# Wire length and path length of an H-tree

An H-tree distributes a clock from the centre of a square to a regular grid of sinks by repeating one branching pattern at ever smaller scale. Two lengths describe it. The total wire length $L$ sets the wire capacitance once a capacitance per unit length is given. The root-to-sink path length $P$ sets the wire delay once a delay per unit length is given. For $N=4^k$ sinks at the cell centres of a square of side $S$, the results derived here are

$$
L=\frac{3}{2}\,S\left(\sqrt N-1\right),\qquad
P=S\left(1-\frac{1}{\sqrt N}\right),
$$

with the same $P$ for every sink.

## Premises and conventions

**Square and sinks.** The square has side $S$, its centre is the origin, and its edges are parallel to the $x$ and $y$ axes. Let $k\ge 1$ be an integer and let

$$
n=2^k=\sqrt N .
$$

The square is divided into $n\times n$ equal cells of side

$$
p=\frac{S}{n}=\frac{S}{\sqrt N},
$$

and one sink sits at the centre of each cell. The possible $x$ coordinates of the sinks are therefore

$$
x_i=-\frac S2+\left(i+\frac12\right)p,\qquad i=0,1,\dots,n-1,
$$

and the possible $y$ coordinates are the same.

**Wires.** Wires are lines of zero width, parallel to the axes. Lengths are measured in plan view, so vias have no length. The wire that feeds the root from outside is not counted.

**The H of a block.** Take a square block of side $a$ with centre $(c_x,c_y)$. Its H consists of three bars:

- a horizontal bar from $(c_x-a/4,\;c_y)$ to $(c_x+a/4,\;c_y)$;
- a vertical bar at $x=c_x-a/4$, from $y=c_y-a/4$ to $y=c_y+a/4$;
- a vertical bar at $x=c_x+a/4$, over the same range of $y$.

The H is fed at the block centre. Its four ends are the four tips of the vertical bars.

**The tree.** Level 1 is the H of the whole square, and its feed point is the root. The four quadrants of the square are the blocks of level 2, and each receives its own H. Each of those blocks is divided into quadrants in turn, and the process stops after level $k$. On level $j$ there are thus $4^{j-1}$ blocks, each of side

$$
a_j=\frac{S}{2^{\,j-1}},\qquad j=1,\dots,k .
$$

## Step 1: the last ends are the sinks

The four ends of an H lie at $(c_x\pm a/4,\;c_y\pm a/4)$, with the two signs chosen independently. A quadrant of the block has side $a/2$, so its centre is displaced from the block centre by $a/4$ along each axis. The four ends are therefore the four quadrant centres. Each end is the feed point of an H on the next level, and the levels join up without additional wire.

To see where the last ends lie, follow one path from the root. On level $j$ it moves along $x$ by $+a_j/4$ or $-a_j/4$, where

$$
\frac{a_j}{4}=\frac{S}{2^{\,j+1}} .
$$

Write the sign as $2b_j-1$, with $b_j=0$ for a move to the left and $b_j=1$ for a move to the right. The final coordinate is

$$
x=\sum_{j=1}^{k}(2b_j-1)\frac{S}{2^{\,j+1}}
=S\sum_{j=1}^{k}\frac{b_j}{2^{\,j}}-\frac S2\sum_{j=1}^{k}\frac{1}{2^{\,j}} .
$$

The second sum is $1-2^{-k}$. In the first sum, take out the factor $2^{-k}$ and define

$$
i=\sum_{j=1}^{k}b_j\,2^{\,k-j}.
$$

Since $S\,2^{-k}=p$, this gives

$$
x=p\,i-\frac S2+\frac p2=-\frac S2+\left(i+\frac12\right)p=x_i .
$$

The digits $b_1b_2\dots b_k$ are the binary representation of $i$. Each integer from $0$ to $n-1$ has one such representation with $k$ digits, so every $x_i$ is reached by one sequence of left and right moves. The same argument holds for $y$, whose signs are chosen independently. Hence the $4^k$ ends of the last level coincide with the $N$ sinks, one end to each sink.

## Step 2: no wire is counted twice

The total length is the sum of the lengths of all H's provided that different H's do not overlap. This has to be shown.

**The tree of a block stays inside the block.** Consider a block of side $a$ and the part of the tree that starts at its centre and runs through $m$ levels. Its greatest displacement from the centre along either axis is

$$
\frac a4+\frac a8+\dots+\frac{a}{2^{\,m+1}}
=\frac a2\left(1-\frac{1}{2^m}\right)<\frac a2 .
$$

The wire therefore does not touch the edge of the block.

**The horizontal bar is clear of later wire.** The horizontal bar of an H lies on the horizontal midline of its block. This midline consists of quadrant edges. By the previous result, the trees in the quadrants do not touch those edges.

**Each vertical arm meets later wire at one point.** Half of a vertical bar, from the horizontal bar to a tip, is called an arm. It lies in one quadrant, on the vertical midline of that quadrant, and runs from the quadrant's edge to its centre. The wire of later levels in this quadrant has three parts:

- The horizontal bar of the quadrant's H crosses the vertical midline at the quadrant centre.
- The vertical bars of that H are displaced from the midline by one quarter of the quadrant's side, so they do not meet it.
- All deeper wire lies strictly inside the quadrants of the quadrant, and the midline is made of their edges.

The arm thus meets later wire at the quadrant centre and nowhere else.

**Different quadrants are separate.** The trees of two quadrants lie strictly inside two squares that share no interior point, so they do not meet.

Two different H's therefore share at most a feed point, which has no length. Moreover, each new H is attached to the wire already drawn at a single point, and an H itself contains no closed loop. The complete network contains no loop either. It is a tree, and the path from the root to a given sink without retracing is unique.

## Step 3: total wire length

The H of a block of side $a$ has one horizontal bar of length $a/2$ and two vertical bars of length $a/2$ each. Its wire length is

$$
\ell(a)=\frac a2+2\cdot\frac a2=\frac{3a}{2}.
$$

Level $j$ has $4^{j-1}$ blocks of side $a_j=S/2^{j-1}$. The wire on that level is

$$
L_j=4^{\,j-1}\cdot\frac32\cdot\frac{S}{2^{\,j-1}}
=\frac32\,S\,2^{\,j-1}.
$$

From one level to the next, the number of H's grows by a factor of 4 while the length of each H falls by a factor of 2. The wire per level doubles. Summing the geometric series gives

$$
L=\sum_{j=1}^{k}L_j=\frac32\,S\sum_{j=1}^{k}2^{\,j-1}
=\frac32\,S\left(2^k-1\right).
$$

With $2^k=\sqrt N$, this is

$$
\boxed{L=\frac32\,S\left(\sqrt N-1\right)} .
$$

**Check by recursion.** A tree of $k$ levels on side $S$ is one H of length $3S/2$ plus four trees of $k-1$ levels on side $S/2$. Writing the total as $L(k,S)$, with $L(0,S)=0$, one needs

$$
L(k,S)=\frac{3S}{2}+4\,L\!\left(k-1,\frac S2\right).
$$

Inserting the result on the right-hand side gives

$$
\frac{3S}{2}+4\cdot\frac32\cdot\frac S2\left(2^{k-1}-1\right)
=\frac{3S}{2}+\frac{3S}{2}\left(2^k-2\right)
=\frac{3S}{2}\left(2^k-1\right),
$$

which is the left-hand side. At $k=0$ the formula gives zero, as required.

**In terms of cell pitch.** Substituting $S=p\sqrt N$ yields

$$
L=\frac32\,p\left(N-\sqrt N\right),\qquad
\frac LN=\frac32\,p\left(1-\frac{1}{\sqrt N}\right).
$$

At fixed pitch, the wire per sink increases with $N$ towards the limit $3p/2$.

## Step 4: path length

On its way through an H of side $a$, a path runs from the block centre along half of the horizontal bar, a distance $a/4$. It then follows one arm, again a distance $a/4$. The contribution is

$$
\frac a4+\frac a4=\frac a2,
$$

whichever of the four ends is taken. Every root-to-sink path passes through one H on each level. Its length is therefore

$$
P=\sum_{j=1}^{k}\frac{a_j}{2}
=\sum_{j=1}^{k}\frac{S}{2^{\,j}}
=S\left(1-\frac{1}{2^k}\right),
$$

or

$$
\boxed{P=S\left(1-\frac{1}{\sqrt N}\right)=S-p} .
$$

No term depends on the directions chosen, so all $N$ paths are equally long. They are also equal level by level. If all four centre-to-end routes of every H on level $j$ have the same delay $t_j$, the clock reaches each sink after the same time $t_1+t_2+\dots+t_k$.

## What the two lengths imply

### Wire lies near the sinks, path length near the root

The last level holds the fraction

$$
\frac{L_k}{L}=\frac{2^{k-1}}{2^k-1}=\frac{\sqrt N}{2(\sqrt N-1)}
$$

of all wire. The first level holds the fraction

$$
\frac{S/2}{P}=\frac{1}{2\left(1-1/\sqrt N\right)}=\frac{\sqrt N}{2(\sqrt N-1)}
$$

of each path. The two fractions are equal, and both exceed one half. With equal capacitance per unit length on all levels, more than half of the wire capacitance belongs to the last level. With equal delay per unit length, more than half of the wire delay belongs to the first.

### The longest path cannot be made shorter

Consider any network of axis-parallel wires that feeds the same sinks from some point $r$. A wire path between two points is at least as long as their Manhattan distance $d$, which is the sum of the coordinate differences in $x$ and $y$.

Let $A$ and $B$ be the sinks in two diagonally opposite corner cells. Their coordinates differ by $S-p$ along each axis, so

$$
d(A,B)=2(S-p).
$$

The triangle inequality gives

$$
d(r,A)+d(r,B)\ge d(A,B)=2(S-p).
$$

At least one of the two distances is then no smaller than $S-p$, and the same holds for the longest path in the network. The H-tree has $P=S-p$ for all sinks and attains this bound. Moving the feed point or changing the routing cannot reduce the longest path below that of the H-tree.

### The price in total wire

For comparison, connect the sinks by a tree whose edges run directly from sink to sink. Such a tree has $N-1$ edges, and each is at least $p$ long. Its length is at least

$$
L_{\mathrm{s}}=(N-1)\,p .
$$

This length is attained as follows. Join the $n$ sinks of each row with $n-1$ edges of length $p$, and then join the $n$ rows along one column with $n-1$ further edges. The number of edges is

$$
n(n-1)+(n-1)=n^2-1=N-1 .
$$

The ratio of the two lengths is

$$
\frac{L}{L_{\mathrm{s}}}
=\frac{\tfrac32\,p\sqrt N(\sqrt N-1)}{p(\sqrt N-1)(\sqrt N+1)}
=\frac32\,\frac{\sqrt N}{\sqrt N+1}<\frac32 .
$$

Equal paths are thus obtained with less than $3/2$ times the wire of the shortest sink-to-sink tree.

The path length levels off towards $S$ as sinks are added, while the total wire of both trees keeps growing. The plot shows the three lengths in units of the fixed side $S$, with lines drawn through the allowed values $N=4^k$. The two wire lengths coincide at $N=4$ and then separate, but they stay within a factor of $3/2$ of each other.

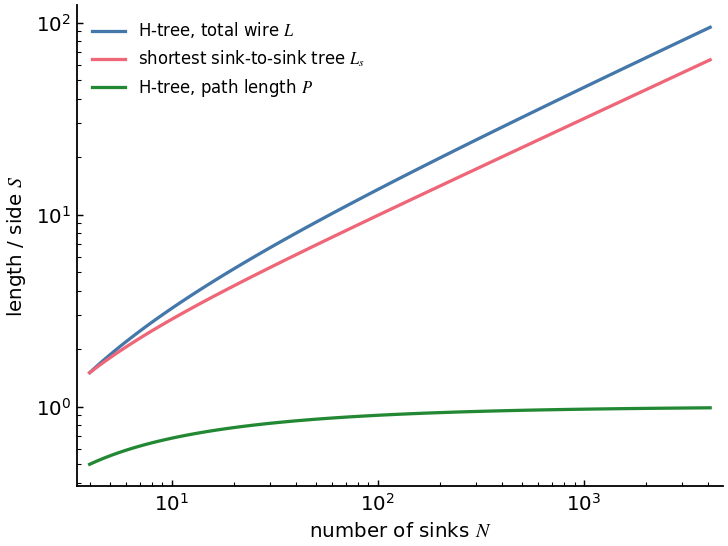

### Close neighbours can be far apart along the tree

Take two sinks in the same row, at $x=-p/2$ and $x=+p/2$. They are one pitch apart. Their paths leave the root in opposite directions along the first horizontal bar, and all further wire of each path stays on its own side of the line $x=0$. The two paths share the root and no wire. The wire distance between these neighbours is $2P$, and its ratio to their direct distance is

$$
\frac{2P}{p}=\frac{2(S-p)}{p}=2\left(\sqrt N-1\right).
$$

This matters when the delay per unit length varies. Suppose that it lies between $\tau(1-\delta)$ and $\tau(1+\delta)$ everywhere on the tree, with $0\le\delta<1$, and that path delay is the sum of these contributions along the path. Each arrival time then lies between $\tau(1-\delta)P$ and $\tau(1+\delta)P$. The difference of two arrival times, the skew, obeys

$$
|\Delta t|\le 2\,\delta\,\tau P .
$$

The two neighbours reach this bound if one path is at the slow limit along its whole length and the other at the fast limit. Because they share no wire, both conditions can hold together. Equal path lengths remove the skew at uniform delay per unit length, while the skew permitted by variation grows in proportion to $P$.

## Numerical illustration: a wafer-scale processor

A wafer-scale processor has 4096 local clock buffers at the cell centres of a square of side $S=$ 200 mm. The diagonal of the square is 283 mm, so the square fits on a wafer of diameter 300 mm. Since $N=4^6$, the tree has $k=6$ levels and $\sqrt N=$ 64. The cell pitch is

$$
p=\frac{S}{\sqrt N}=3.125\ \mathrm{mm}.
$$

The contributions of the levels follow from $4^{j-1}$, $L_j=\tfrac32 S\,2^{j-1}$ and $S/2^j$:

| Level $j$ | Number of H's | Wire on level (m) | Part of each path (mm) |
|---:|---:|---:|---:|
| 1 | 1 | 0.3 | 100.000 |
| 2 | 4 | 0.6 | 50.000 |
| 3 | 16 | 1.2 | 25.000 |
| 4 | 64 | 2.4 | 12.500 |
| 5 | 256 | 4.8 | 6.250 |
| 6 | 1024 | 9.6 | 3.125 |
| Sum | 1365 | 18.9 | 196.875 |

The closed formulas give the same sums:

$$
L=\frac32\,S\left(\sqrt N-1\right)=18.9\ \mathrm{m},\qquad
P=S\left(1-\frac{1}{\sqrt N}\right)=196.875\ \mathrm{mm}.
$$

The shortest sink-to-sink tree has a length of 12.8 m, so the H-tree uses 1.48 times as much wire. Two buffers on either side of the vertical midline, one pitch apart, are separated by 393.75 mm of tree wire, which is 126 times their direct distance.

For the timing, assume a model line with a mean delay of $\tau=$ 50 ps per mm, repeaters included, and a relative variation of $\delta=$ 2 %. The nominal delay from root to buffer is $\tau P=$ 9.84 ns for all buffers. The skew bound of this model is $2\delta\tau P=$ 394 ps, and it applies even to the two buffers that are one pitch apart.